# Acceptance rules of smart and force-bias Monte Carlo

The vector $x$ collects the $d$ Cartesian coordinates that are displaced in one trial move; all other coordinates stay fixed during that move. The distribution to be sampled is the classical canonical density $P(x)\propto e^{-\beta U(x)}$, with $\beta=1/k_BT$. The potential energy $U$ is taken to be smooth, with $e^{-\beta U}$ integrable, and the force is $F=-\nabla U$.

A prime marks the trial configuration, so that $F'=F(x')$, $\Delta x=x'-x$ and $\Delta U=U(x')-U(x)$. The square of a vector is its scalar product with itself. Step parameters are constants, independent of $x$ and of the history of the chain. The symbol $\xi$ denotes a vector of $d$ independent Gaussian numbers of zero mean and unit variance, drawn afresh for each trial.

## Problem 1. Acceptance of an asymmetric proposal

A trial configuration is drawn from a normalised density $g(x'|x)$, which is positive wherever $g(x|x')$ is positive. Define the energy

$$W(x,x')=\Delta U-\frac1\beta\ln\frac{g(x|x')}{g(x'|x)} \tag{1}$$

and accept the trial with probability

$$a=\min\{1,e^{-\beta W}\}. \tag{2}$$

After a rejection the old configuration is counted again.

(a) Show that $P$ is a stationary distribution of this chain.

(b) Let $\langle\cdots\rangle$ be the average over $x$ drawn from $P$ and $x'$ drawn from $g$, and suppose that $W=0$ has probability zero. Show that for a symmetric function $f(x,x')=f(x',x)$ with a finite average

$$\langle f\,a\rangle=2\,\langle f\,\mathbf 1_{W<0}\rangle, \tag{3}$$

where $\mathbf 1_{W<0}$ is one for $W<0$ and zero otherwise.

**Solution.** (a) The joint density of the starting point and the trial is $\Pi(x,x')=P(x)\,g(x'|x)$. Equation (1) says that $e^{-\beta W}=\Pi(x',x)/\Pi(x,x')$. The density of accepted moves from $x$ to $x'$ is therefore

$$\Pi(x,x')\,a=\min\{\Pi(x,x'),\,\Pi(x',x)\}.$$

This expression is symmetric in its two arguments, which is the condition of detailed balance. Integration over $x$ shows that the probability arriving at $x'$ in one step equals the probability leaving it. Hence $P$ is unchanged by the step.

(b) The integrand $f\,\Pi\,a$ is symmetric under the exchange of $x$ and $x'$, whereas $W$ changes sign. The regions $W>0$ and $W<0$ thus contribute equally to $\langle fa\rangle$. In the second region $a=1$, which gives (3). With $f=1$, the mean acceptance is twice the probability that $W$ is negative.

## Problem 2. The smart Monte Carlo rule

Smart Monte Carlo, also called the Metropolis-adjusted Langevin algorithm (MALA), proposes

$$x'=x+\beta\alpha F+\sqrt{2\alpha}\,\xi, \tag{4}$$

where $\alpha>0$ has the dimension of a squared length. Find the acceptance probability.

**Solution.** The trial point is Gaussian, with mean $x+\beta\alpha F$ and variance $2\alpha$ in each coordinate:

$$g(x'|x)=(4\pi\alpha)^{-d/2}\exp\left[-\frac{(\Delta x-\beta\alpha F)^2}{4\alpha}\right].$$

The reverse move has the displacement $-\Delta x$, and its drift is set by the force at $x'$:

$$g(x|x')=(4\pi\alpha)^{-d/2}\exp\left[-\frac{(\Delta x+\beta\alpha F')^2}{4\alpha}\right].$$

The prefactors cancel in the ratio because $\alpha$ is constant. The terms $\Delta x^2$ cancel in the difference of the exponents, and there remains

$$\ln\frac{g(x|x')}{g(x'|x)}=-\frac{2\beta\alpha\,(F+F')\cdot\Delta x+\beta^2\alpha^2\,(F'^2-F^2)}{4\alpha}.$$

Inserting this into (1) and (2) gives the acceptance rule

$$\boxed{\;a=\min\{1,e^{-\beta W}\},\qquad W=\Delta U+\tfrac12(F+F')\cdot\Delta x+\frac{\beta\alpha}{4}\,(F'^2-F^2).\;} \tag{5}$$

No expansion in the step was made, so (5) satisfies detailed balance for every $\alpha>0$. If the energy and force of the current configuration are stored, a trial needs one new evaluation of each, at $x'$.

## Problem 3. One step of hybrid Monte Carlo

Give every coordinate the mass $m$, and let $H=K+U$ with $K=p^2/2m$. A one-step hybrid Monte Carlo move draws a fresh momentum $p=\sqrt{m/\beta}\,\xi$ from the Maxwell distribution and takes one velocity-Verlet step of length $\Delta t$:

$$p_{1/2}=p+\frac{\Delta t}{2}F,\qquad x'=x+\frac{\Delta t}{m}\,p_{1/2},\qquad p'=p_{1/2}+\frac{\Delta t}{2}F'.$$

The move is accepted with probability $\min\{1,e^{-\beta\Delta H}\}$, and the momentum is then discarded. Show that this is the move of Problem 2, and find the relation between $\alpha$ and $\Delta t$.

**Solution.** Eliminating $p_{1/2}$ from the position update gives

$$x'=x+\frac{\Delta t^2}{2m}F+\frac{\Delta t}{\sqrt{\beta m}}\,\xi.$$

The drift agrees with that of (4) if

$$\beta\alpha=\frac{\Delta t^2}{2m}. \tag{6}$$

The same choice makes $\sqrt{2\alpha}=\Delta t/\sqrt{\beta m}$, so the noise terms agree as well. The two methods produce the same $x'$ from the same $\xi$.

For the acceptance, use $p_{1/2}=m\,\Delta x/\Delta t$ to express both momenta through the positions:

$$p=\frac{m\,\Delta x}{\Delta t}-\frac{\Delta t}{2}F,\qquad p'=\frac{m\,\Delta x}{\Delta t}+\frac{\Delta t}{2}F'.$$

The change of kinetic energy is then

$$\Delta K=\frac{p'^2-p^2}{2m}=\tfrac12(F+F')\cdot\Delta x+\frac{\Delta t^2}{8m}\,(F'^2-F^2).$$

By (6), $\Delta t^2/8m=\beta\alpha/4$. Thus $\Delta K$ consists of the two force terms of (5), and

$$W=\Delta U+\Delta K=\Delta H. \tag{7}$$

Proposal and acceptance both coincide, so the two chains are identical. The energy $W$ is the energy error of the Verlet step. The mass and the time step enter the chain through the single combination $\Delta t^2/m$.

## Problem 4. The trapezoid cancellation

The first two terms of (5) form the quantity

$$R=\Delta U+\tfrac12(F+F')\cdot\Delta x. \tag{8}$$

(a) Express $R$ through the third derivatives of $U$ along the straight line from $x$ to $x'$.

(b) Find the leading term of $W$ for $\alpha\to0$ at fixed $x$ and $\xi$.

Subscripts on $U$ denote partial derivatives, and repeated indices are summed.

**Solution.** (a) Put $\varphi(s)=U(x+s\,\Delta x)$ for $0\le s\le1$, and denote its derivatives by subscripts $s$. Then $\Delta U=\int_0^1\varphi_s\,ds$, while $\varphi_s(0)=-F\cdot\Delta x$ and $\varphi_s(1)=-F'\cdot\Delta x$. Therefore

$$R=\int_0^1\varphi_s\,ds-\tfrac12\left[\varphi_s(0)+\varphi_s(1)\right],$$

which is the error of the trapezoid rule applied to the integral for $\Delta U$. Two integrations by parts give

$$\int_0^1s(1-s)\,\varphi_{sss}\,ds=-\int_0^1(1-2s)\,\varphi_{ss}\,ds=\varphi_s(0)+\varphi_s(1)-2\,\Delta U.$$

The right-hand side is $-2R$, so

$$R=-\tfrac12\int_0^1s(1-s)\,\varphi_{sss}(s)\,ds. \tag{9}$$

In particular, $R=0$ for a quadratic potential, whatever the length of the step.

For a general potential, expand $\varphi_{sss}$ about $s=1/2$. The weight $s(1-s)$ has the integral $1/6$ and is symmetric about that point, so the linear term of the expansion drops out. Each derivative with respect to $s$ brings one factor of $\Delta x$. With the midpoint $\bar x=(x+x')/2$,

$$R=-\tfrac1{12}\,U_{ijk}(\bar x)\,\Delta x_i\,\Delta x_j\,\Delta x_k+O(|\Delta x|^5). \tag{10}$$

The trapezoid term cancels the first and second orders of $\Delta U$, and the remainder begins at third order.

(b) From (4), $\Delta x=\sqrt{2\alpha}\,\xi+O(\alpha)$. Since $F^2=U_iU_i$, its change is

$$F'^2-F^2=2\,U_iU_{ij}\,\Delta x_j+O(|\Delta x|^2).$$

The last term of (5) carries a further factor $\alpha$, so it is of third order in $\sqrt\alpha$, like $R$. Adding the two contributions gives

$$W=(2\alpha)^{3/2}\left[\frac\beta4\,U_iU_{ij}\,\xi_j-\frac1{12}\,U_{ijk}\,\xi_i\xi_j\xi_k\right]+O(\alpha^2), \tag{11}$$

with all derivatives taken at $x$. Because $1-a\le\beta|W|$, the rejection probability is $O(\alpha^{3/2})$. For an unbiased move with the same noise and no drift, (1) gives instead $W=\Delta U=-\sqrt{2\alpha}\,F\cdot\xi+O(\alpha)$.

## Problem 5. The strength of the force bias

Force-bias Monte Carlo tilts an even, non-negative window function $w$ in the direction of the force:

$$g(x'|x)=\frac{w(\Delta x)\,e^{\lambda\beta F\cdot\Delta x}}{C(F)},\qquad C(F)=\int w(y)\,e^{\lambda\beta F\cdot y}\,d^dy. \tag{12}$$

The number $\lambda$ sets the strength of the bias.

(a) Find the energy $W_\lambda$ that enters the acceptance rule.

(b) Take a cubic window, with $w=1$ if $|\Delta x_i|\le\delta$ for all $i$ and $w=0$ otherwise. Which $\lambda$ removes the term of first order in $\delta$ from $W_\lambda$?

(c) Show that a Gaussian window with this $\lambda$ gives smart Monte Carlo.

**Solution.** (a) The reverse move has the density $w(-\Delta x)\,e^{-\lambda\beta F'\cdot\Delta x}/C(F')$. The window cancels from the ratio in (1) because it is even, and

$$W_\lambda=\Delta U+\lambda\,(F+F')\cdot\Delta x+\frac1\beta\ln\frac{C(F')}{C(F)}. \tag{13}$$

By (8), $(F+F')\cdot\Delta x=2(R-\Delta U)$, so that

$$W_\lambda=(1-2\lambda)\,\Delta U+2\lambda R+\frac1\beta\ln\frac{C(F')}{C(F)}. \tag{14}$$

(b) For the cube the normalisation factorises:

$$C(F)=\prod_{i=1}^d2\delta\,\frac{\sinh\zeta_i}{\zeta_i},\qquad\zeta_i=\lambda\beta F_i\,\delta.$$

The function $\ln(\sinh\zeta/\zeta)$ is even and begins as $\zeta^2/6+O(\zeta^4)$. Within the cube $F'-F=O(\delta)$, so each term of this series gains one power of $\delta$ when the difference between $x'$ and $x$ is taken:

$$\frac1\beta\ln\frac{C(F')}{C(F)}=\frac{\lambda^2\beta\delta^2}{6}\,(F'^2-F^2)+O(\delta^5). \tag{15}$$

This is $O(\delta^3)$, and by (10) so is $R$. Equation (14) reduces to

$$W_\lambda=(1-2\lambda)\,\Delta U+O(\delta^3).$$

At a point where $F\ne0$, the change $\Delta U=-F\cdot\Delta x+O(\delta^2)$ has a first-order term. It disappears from $W_\lambda$ if

$$\boxed{\;\lambda=\tfrac12,\;} \tag{16}$$

and it survives for any other constant $\lambda$. The choice (16) removes the second-order term at the same time. The choice $\lambda=1$, for which the proposal follows the linearised Boltzmann factor, gives $W_1=-\Delta U+O(\delta^3)$. To leading order this has the same magnitude as the unbiased $W_0=\Delta U$. The factor $1/2$ arises because the bias enters (13) twice, once through the forward move and once through the reverse move.

(c) Take $w(y)=e^{-y^2/4\alpha}$ and complete the square:

$$-\frac{y^2}{4\alpha}+\lambda\beta F\cdot y=-\frac{(y-2\lambda\beta\alpha F)^2}{4\alpha}+\lambda^2\beta^2\alpha F^2.$$

It follows that $C(F)=(4\pi\alpha)^{d/2}\,e^{\lambda^2\beta^2\alpha F^2}$. The proposal and the energy (13) become

$$x'=x+2\lambda\beta\alpha F+\sqrt{2\alpha}\,\xi,\qquad W_\lambda=\Delta U+\lambda\,(F+F')\cdot\Delta x+\lambda^2\beta\alpha\,(F'^2-F^2). \tag{17}$$

At $\lambda=1/2$ these are (4) and (5). At $\lambda=0$ they describe the unbiased Gaussian move.

The two windows can be compared at equal variance, $\delta^2/3=2\alpha$. For $\lambda=1/2$ the coefficient in (15) is then $\beta\delta^2/24=\beta\alpha/4$. For a given pair $x$, $x'$ the cubic force-bias rule thus has the same $W$ as (5), up to terms $O(\delta^5)$.

## Problem 6. The isotropic harmonic well

Let $U=\kappa x^2/2$ in $d$ dimensions, with $\kappa=m\omega^2$. Define

$$\sigma^2=\frac1{\beta\kappa},\qquad q=\frac x\sigma,\qquad h=\beta\alpha\kappa=\frac\alpha{\sigma^2}=\frac{(\omega\,\Delta t)^2}{2}, \tag{18}$$

where the last equality uses (6).

(a) Write the Gaussian move (17) and its $W_\lambda$ in these variables, and find $\langle\beta W_\lambda\rangle$.

(b) Find the stationary variance that would result for $\lambda=1/2$ if every trial were accepted.

**Solution.** (a) The force is $F=-\kappa x$, so the proposal is

$$q'=(1-2\lambda h)\,q+\sqrt{2h}\,\xi. \tag{19}$$

All three terms of $\beta W_\lambda$ in (17) are multiples of $q'^2-q^2$. Their coefficients are $1/2$, $-\lambda$ and $\lambda^2h$, in that order. Hence

$$\beta W_\lambda=\frac c2\,(q'^2-q^2),\qquad c=1-2\lambda+2\lambda^2h. \tag{20}$$

The unbiased move has $c=1$. The smart move has $c=h/2$, that is, $W=(h/2)\,\Delta U$. In this case $R=0$, and the whole of $W$ comes from the last term of (5).

In equilibrium the components of $q$ are independent Gaussians of unit variance. By (19), each component of $q'$ has the variance $(1-2\lambda h)^2+2h=1+2hc$. Therefore

$$\langle\beta W_\lambda\rangle=d\,h\,c^2,$$

which is $dh$ for the unbiased move and $dh^3/4$ for the smart move.

(b) Without rejections, the variance $V_n$ of one component after $n$ steps obeys $V_{n+1}=(1-h)^2V_n+2h$. This recursion converges for $0<h<2$, and its limit is

$$V_\infty=\frac{2h}{1-(1-h)^2}=\frac1{1-h/2}. \tag{21}$$

The canonical value is one. The drift and noise alone therefore overestimate the mean potential energy by the factor $(1-h/2)^{-1}$, and for $h\ge2$ the variance grows without bound. With the acceptance rule (5), the canonical distribution is stationary for every $h$.

## Problem 7. Mean acceptance and mean squared jump

For the harmonic well in equilibrium, with $c\ne0$, calculate the mean acceptance $\langle a\rangle$ and the mean squared jump per trial,

$$J=\langle(q'-q)^2\,a\rangle.$$

A rejected trial counts in $J$ as a jump of length zero. Give closed forms for $d=3$.

**Solution.** Both averages are of the type (3), so the task is to describe the region $W_\lambda<0$. Introduce

$$u=q'-q,\qquad v=\operatorname{sgn}(c)\,(q'+q),$$

so that $\beta W_\lambda=|c|\,u\cdot v/2$. Different Cartesian components are independent. For each of them, $u_i$ and $v_i$ are jointly Gaussian with zero mean, and (19) gives their variances and covariance:

$$\sigma_u^2=2h\,(1+2\lambda^2h),\qquad\sigma_v^2=4(1-\lambda h)^2+2h,\qquad\langle u_iv_i\rangle=2h|c|.$$

Multiplying out shows that $\sigma_u^2\sigma_v^2=8h+4h^2c^2$. The correlation coefficient of $u_i$ and $v_i$ is therefore

$$\rho=\frac t{\sqrt{1+t^2}},\qquad t=|c|\sqrt{\frac h2}. \tag{22}$$

A pair with this correlation can be built from two independent standard Gaussian vectors $y$ and $z$:

$$\frac u{\sigma_u}=\sqrt{\frac{1+\rho}2}\;y+\sqrt{\frac{1-\rho}2}\;z,\qquad\frac v{\sigma_v}=\sqrt{\frac{1+\rho}2}\;y-\sqrt{\frac{1-\rho}2}\;z.$$

Write their lengths as $|y|=r\sin(\theta/2)$ and $|z|=r\cos(\theta/2)$, with $0\le\theta\le\pi$. The joint density of the lengths is proportional to $(|y||z|)^{d-1}e^{-r^2/2}$. Consequently $r$ and $\theta$ are independent, $\theta$ has a density proportional to $\sin^{d-1}\theta$, and $\langle r^2\rangle=2d$. In these variables

$$\frac{u\cdot v}{\sigma_u\sigma_v}=\frac{r^2}2\,(\rho-\cos\theta),\qquad\frac{u^2}{\sigma_u^2}=\frac{r^2}2\,(1-\rho\cos\theta)+\sqrt{1-\rho^2}\;y\cdot z.$$

The condition $W_\lambda<0$ becomes $\theta<\theta_0$, where

$$\theta_0=\arccos\rho=\frac\pi2-\arctan t.$$

This condition does not involve the directions of $y$ and $z$, so the term $y\cdot z$ averages to zero. The factor of two in (3) is absorbed by normalising over half the range of $\theta$. With $f=1$ and $f=u^2$ in turn,

$$\langle a\rangle=\frac{\int_0^{\theta_0}\sin^{d-1}\theta\,d\theta}{\int_0^{\pi/2}\sin^{d-1}\theta\,d\theta},\qquad J=d\,\sigma_u^2\,\frac{\int_0^{\theta_0}(1-\rho\cos\theta)\sin^{d-1}\theta\,d\theta}{\int_0^{\pi/2}\sin^{d-1}\theta\,d\theta}. \tag{23}$$

For $d=3$ the denominator is $\pi/4$. The integrals in the numerators are $\int_0^{\theta_0}\sin^2\theta\,d\theta=(\theta_0-\sin\theta_0\cos\theta_0)/2$ and $\int_0^{\theta_0}\cos\theta\sin^2\theta\,d\theta=\sin^3\theta_0/3$. With $\sin\theta_0=(1+t^2)^{-1/2}$ and $\cos\theta_0=\rho$, the results are

$$\langle a\rangle=1-\frac2\pi\left[\arctan t+\frac t{1+t^2}\right], \tag{24}$$

$$J=3\sigma_u^2\left[\langle a\rangle-\frac4{3\pi}\,\frac t{(1+t^2)^2}\right]. \tag{25}$$

The smart move has $t=(h/2)^{3/2}=(\omega\,\Delta t)^3/8$ and $\sigma_u^2=h(2+h)$. The unbiased move has $t=(h/2)^{1/2}$ and $\sigma_u^2=2h$.

For small $t$, (24) gives $1-\langle a\rangle=4t/\pi+O(t^3)$. The leading term of the rejection rate of the smart move is thus $(\omega\,\Delta t)^3/2\pi$, of third order in the step as in (11). That of the unbiased move is of first order.

Since $\theta_0$ decreases with $t$, so does $\langle a\rangle$. At equal $h$ the smart move therefore has the higher acceptance for $h<2$ and the lower acceptance for $h>2$. At $h=2$ both moves have $t=1$ and $\langle a\rangle=1/2-1/\pi$.

## Problem 8. An Einstein oscillator for a copper atom

Model a Cu atom, of mass $m=$ 63.546 amu, as a classical three-dimensional Einstein oscillator at $T=$ 300 K. Assume that $\omega^2$ equals the mean squared frequency of a Debye spectrum. For that spectrum use the compiled Debye temperature of copper, $\Theta_D=$ 343 K (listed by Wikipedia). All results below belong to this model.

(a) Find $\omega$, $\kappa$ and $\sigma$.

(b) With $h=$ 0.5, carry out one smart move from the position (0.05, −0.08, 0.03) Å, using the Gaussian numbers (0.4, −1.1, 1.3). Evaluate $W$ from (5) and from the equivalent Verlet step.

(c) Tabulate $\langle a\rangle$ and $J$ for the smart and the unbiased move.

(d) Find the step that maximises $J$ for each move. At the best smart step, what mean potential energy would result if the acceptance test were omitted?

**Solution.** (a) The normalised Debye spectrum is $3\Omega^2/\omega_D^3$ for angular frequencies $0\le\Omega\le\omega_D$, with $\omega_D=k_B\Theta_D/\hbar$. Its second moment is $3\omega_D^2/5$, so

$$\omega=\sqrt{\frac35}\;\frac{k_B\Theta_D}{\hbar}.$$

This gives $\omega=$ 3.48 × 10¹³ s$^{-1}$ and $\kappa=m\omega^2=$ 7.97 eV/Å$^2$. With $k_BT=$ 25.9 meV, the thermal width per coordinate is $\sigma=$ 0.0570 Å.

(b) By (18), $\alpha=h\sigma^2=$ 0.00162 Å$^2$, and the noise amplitude is $\sqrt{2\alpha}=$ 0.0570 Å. Equation (4) takes the form $x'=(1-h)\,x+\sqrt{2\alpha}\,\xi$ and gives the trial position (0.0478, −0.103, 0.0890) Å. The terms of (5) are as follows.

| Term | Value (meV) |
|---|---|
| $\Delta U$ | 43.6 |
| $\tfrac12(F+F')\cdot\Delta x$ | -43.6 |
| $(\beta\alpha/4)(F'^2-F^2)$ | 10.9 |
| Sum $W$ | 10.9 |

The first two terms cancel, as (9) requires for a quadratic potential. The sum corresponds to $\beta W=$ 0.422, so the move is accepted with probability 0.656.

By (6), the equivalent Verlet step has the length $\Delta t=$ 28.7 fs. It starts from $p=\sqrt{m/\beta}\,\xi$, with the kinetic energy 39.6 meV. It ends at $p'=p+\Delta t\,(F+F')/2$, with the kinetic energy 6.8 meV. Adding the change $\Delta K=$ -32.7 meV to $\Delta U$ gives $\Delta H=$ 10.9 meV, equal to $W$ as stated by (7).

(c) The physical steps are $\sqrt{2\alpha}=\sigma\sqrt{2h}$ and $\Delta t=\sqrt{2h}/\omega$. Equations (24) and (25) give the remaining columns, in which $J$ is the mean squared jump in units of $\sigma^2$.

| $h$ | $\sqrt{2\alpha}$ (Å) | $\Delta t$ (fs) | $\langle a\rangle$, smart | $\langle a\rangle$, unbiased | $J$, smart | $J$, unbiased |
|---|---|---|---|---|---|---|
| 0.1 | 0.0255 | 12.9 | 0.986 | 0.724 | 0.618 | 0.383 |
| 0.5 | 0.0570 | 28.7 | 0.842 | 0.450 | 2.97 | 0.943 |
| 1.0 | 0.0806 | 40.7 | 0.584 | 0.308 | 4.19 | 1.05 |
| 1.5 | 0.0987 | 49.8 | 0.342 | 0.231 | 3.25 | 0.995 |
| 2.0 | 0.114 | 57.5 | 0.182 | 0.182 | 1.81 | 0.907 |

The acceptance falls as the step grows. For both moves $J$ first rises, because the proposed jumps lengthen, and then falls, because more of them are rejected.

Equation (25) contains this competition between longer jumps and more rejections, and the figure shows the resulting $J$ against $h$ for both moves with $d=3$. Both curves peak near $h=1$, the smart move at $J=$ 4.19 and the unbiased move, much more broadly, at $J=$ 1.05. The smart move still has the larger $J$ at $h=2$, where the acceptances are equal, but it falls below the unbiased move before $h=3$.

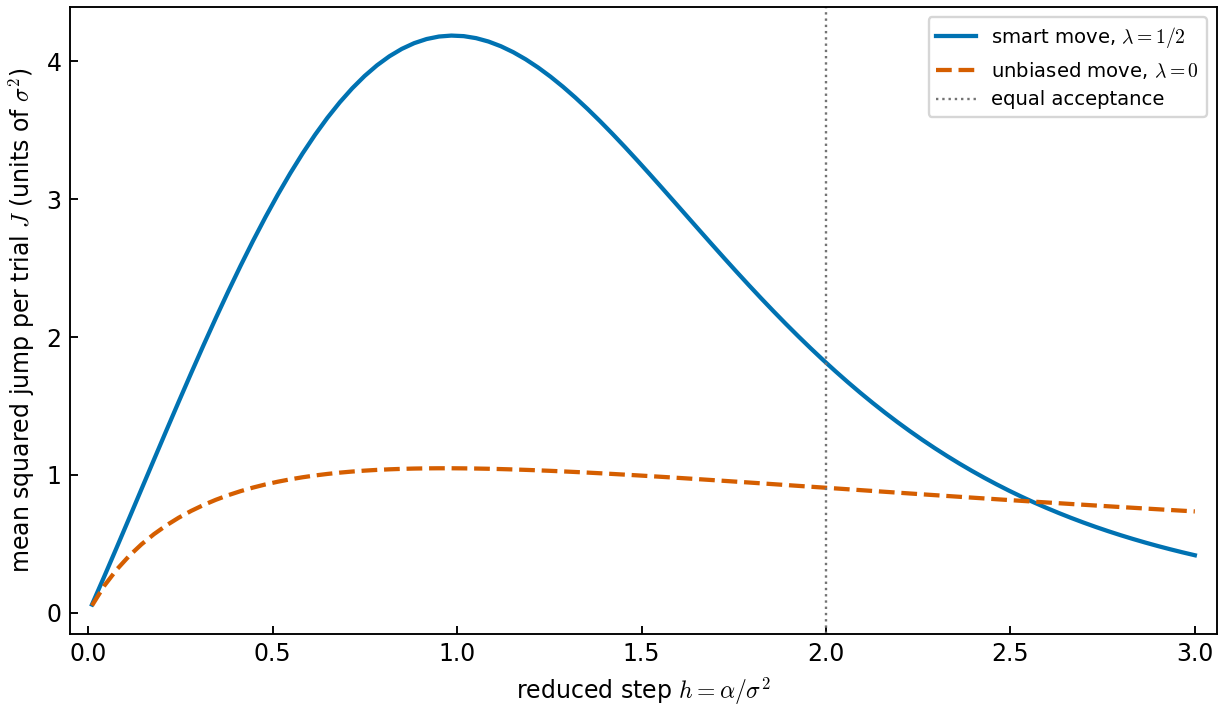

(d) Numerical maximisation of (25) over $1/10\le h\le3$ gives $h=$ 0.988 for the smart move. This corresponds to $\sqrt{2\alpha}=$ 0.0801 Å, or to a Verlet step of 40.4 fs. The mean acceptance there is 0.590, and the mean squared jump is $J\sigma^2=$ 0.0136 Å$^2$.

The unbiased move has its maximum at $h=$ 0.966, with the acceptance 0.315 and $J\sigma^2=$ 0.00340 Å$^2$. With each move at its best step, the force bias increases the mean squared jump per trial by the factor 3.99.

For successive states $q_n$ and $q_{n+1}$ of the stationary chain, $J=\langle(q_{n+1}-q_n)^2\rangle=2d-2\langle q_n\cdot q_{n+1}\rangle$. The correlation between successive positions is therefore

$$\frac{\langle q_n\cdot q_{n+1}\rangle}{\langle q_n^2\rangle}=1-\frac J{2d}.$$

At the best steps it is 0.302 for the smart move and 0.825 for the unbiased move.

If every trial were accepted at the best smart step, (21) would give the mean potential energy $\tfrac32k_BT/(1-h/2)=$ 76.7 meV. With the rule (5), which rejects the fraction 0.410 of the trials, the stationary mean potential energy of the oscillator has its canonical value $\tfrac32k_BT=$ 38.8 meV.